Ladder CCD equals pp-RPA: response of a quarter-filled Hubbard ring

Question

Six electrons occupy a ring of L = 12 sites with

H = −t Σ(r,σ) [exp(iθ) c†(r,σ) c(r+1,σ) + h.c.] + U Σ(r) n(r,↑) n(r,↓).

Start from the assumed model values t = 1, U = 1 and θ = 0, with the starting hopping as the energy unit. How does the ladder correlation energy Ec change if we (1) raise the chemical potential μ by 0.25, (2) double U, (3) reverse U, (4) double t, or (5) set θ = π/24?

The equivalence

Take canonical Hartree–Fock spin orbitals with energies ε, occupied i, j, m, n and virtual a, b, c, d. Over ordered pairs a<b and i<j, with antisymmetrized integrals, define

C(ab,cd) = (εa + εb − 2μ) δac δbd + ⟨ab‖cd⟩,
D(ij,mn) = −(εi + εj − 2μ) δim δjn + ⟨ij‖mn⟩,
B(ab,ij) = ⟨ab‖ij⟩.

Ladder coupled-cluster doubles (CCD) keeps the driving term, the orbital energies, and the particle-particle, hole-hole and quadratic mixed ladders:

B + CT + TD + TB†T = 0,   Ec = Tr(B†T).   (A)

Extend T(ab,ij) antisymmetrically to all index orders. Every term then changes sign under a↔b or i↔j, so a solution over ordered pairs gives antisymmetric amplitudes.

The particle-particle random-phase approximation (pp-RPA) is the eigenproblem

Mz = ωηz,   M = [[C, B], [B†, D]],   η = diag(1, −1).

Assume M is positive definite. Then ηM is similar to the Hermitian matrix √M η √M. By Sylvester's law of inertia there is one positive ω per particle pair and one negative ω per hole pair. Collect them in diagonal matrices Ω₊ and Ω₋.

Since z†Mz = ω z†ηz, the eigenvectors with negative ω have negative η-norm. Stack them as columns with upper block X and lower block Y, normalized to Y†Y − X†X = 1, which makes Y invertible. They obey

CX + BY = XΩ₋,   B†X + DY = −YΩ₋.

Multiply from the right by Y⁻¹ and set T = XY⁻¹:

B + CT = T(YΩ₋Y⁻¹),   B†T + D = −YΩ₋Y⁻¹.

Inserting the second relation into the first gives (A). The trace of the second, together with Tr Ω₊ + Tr Ω₋ = Tr C − Tr D, gives

Ec = −Tr(Ω₋ + D) = Tr(Ω₊ − C).   (B)

This solution of ladder CCD therefore has the pp-RPA correlation energy.

The ring

The orbitals are plane waves with ε(k) = −2t cos(k + θ) + U/4. Fill k = 0 and ±π/6 for both spins, and put μ at midgap except in change 1. Same-spin pairs do not interact. Opposite-spin pairs (k↑, K−k↓) form blocks of total momentum K, in which every interaction element equals g = U/L when up spins are ordered first.

The blocks K = 0, ±π/6, ±π/3 contain 3, 2, 1 hole pairs and 9, 8, 7 particle pairs, respectively. The others have no hole pairs and contribute nothing. For U > 0 and μ in the gap, M is a positive diagonal matrix plus a positive semidefinite one, so (B) applies.

Let Δ(p,h) > 0 be the orbital energy of particle pair p minus that of hole pair h. Iterating (A) from T = −g/Δ gives Ec = −αU² + βU³ + …, where

α = L⁻² Σ(K) Σ(p,h) 1/Δ,
β = L⁻³ Σ(K) [Σ(h) (Σ(p) 1/Δ)² + Σ(p) (Σ(h) 1/Δ)²].

Both are positive. For predictions we use the rational form with the same two leading terms,

Ec ≈ −αU²/(1 + x),   x = βU/α.   (C)

At the starting point α = 0.121, β = 0.0286 and x = 0.236.

Predictions by reasoning

Let R be the new Ec divided by the starting one. R > 1 means a more negative correlation energy.

1. Raising μ by δ subtracts 2δ from the diagonal of C and adds 2δ to that of D. These shifts cancel in CT + TD. Every ω falls by 2δ, while T and Ec stay fixed: R = 1.

2. Doubling U quadruples the second-order term, but the positive third-order term opposes it. Equation (C) gives R ≈ 4(1 + x)/(1 + 2x), below 4.

3. Reversing U leaves the second-order term unchanged and makes the third-order term reinforce it: R ≈ (1 + x)/(1 − x), above 1. Equation (B) still applies, because the smallest eigenvalue of M in the contributing blocks is 0.297, which is positive.

4. Doubling t doubles every Δ, which halves α and x. Hence R ≈ (1 + x)/(2 + x), between 1/2 and 1.

5. The twist leaves the gap open for |θ| < π/12. A pair has band energy −4t cos(K/2 + θ) cos(k − K/2), so each Δ scales as cos(K/2 + θ). Blocks ±K together enter α through 1/cos(K/2 + θ) + 1/cos(K/2 − θ), which is even in θ and grows with |θ| by convexity. Thus α rises, here by 1.0 percent, and we predict R slightly above 1. The estimate uses (C) with the rescaled Δ.

Calculation

Diagonalizing the blocks and applying (B) gives Ec = −0.09920 at the starting point. The changes give:

Change | R estimated | R from (B) | Ec from (B)
1. μ raised | 1 | 1.000 | −0.09920
2. U doubled | 3.358 | 3.428 | −0.3400
3. U reversed | 1.618 | 1.672 | −0.1658
4. t doubled | 0.553 | 0.548 | −0.05439
5. θ = π/24 | 1.008 | 1.008 | −0.1000

Each change has the predicted direction, and the estimated ratios lie within 3.2 percent of the calculated ones. In this model, stronger repulsion, reversal to attraction and the twist make Ec more negative, a wider band makes it less negative, and the chemical potential leaves it unchanged.

The correlation energy falls on both sides of U = 0, faster for attraction than for repulsion, as the plot of Ec against U shows for L = 12, t = 1, θ = 0 and μ at midgap. The rational form (C) stays close to the pp-RPA result (B) from reversed to doubled U. The second-order term −αU² alone misses the asymmetry: it is too negative for U > 0 and not negative enough for U < 0.

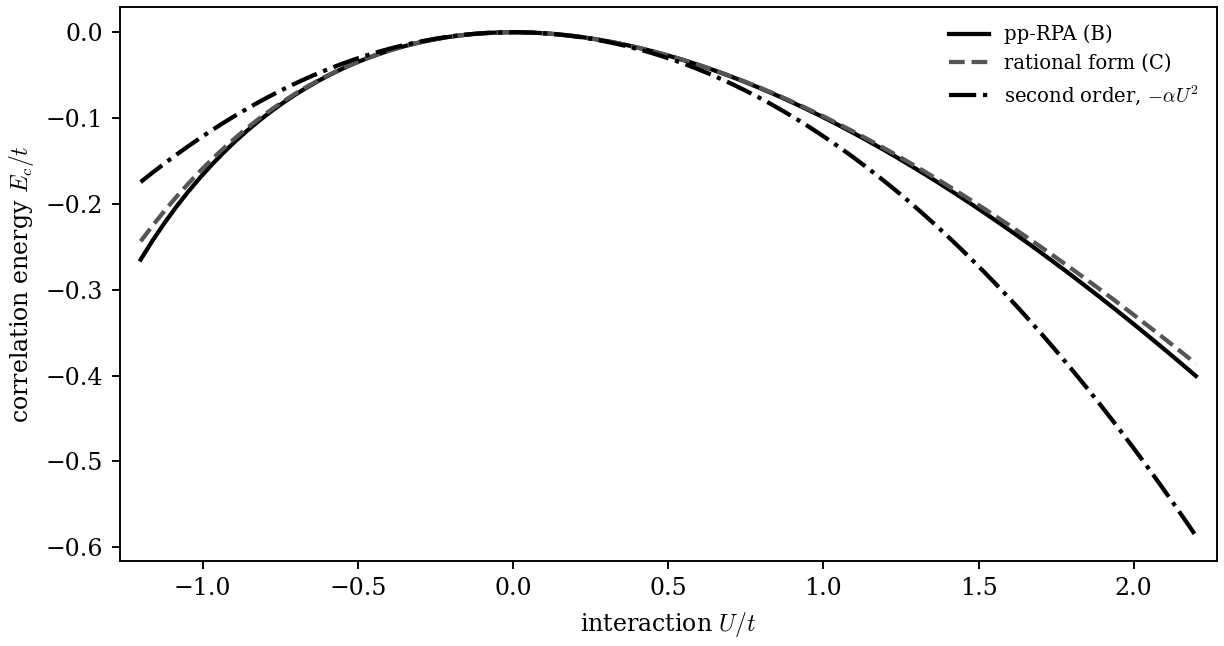

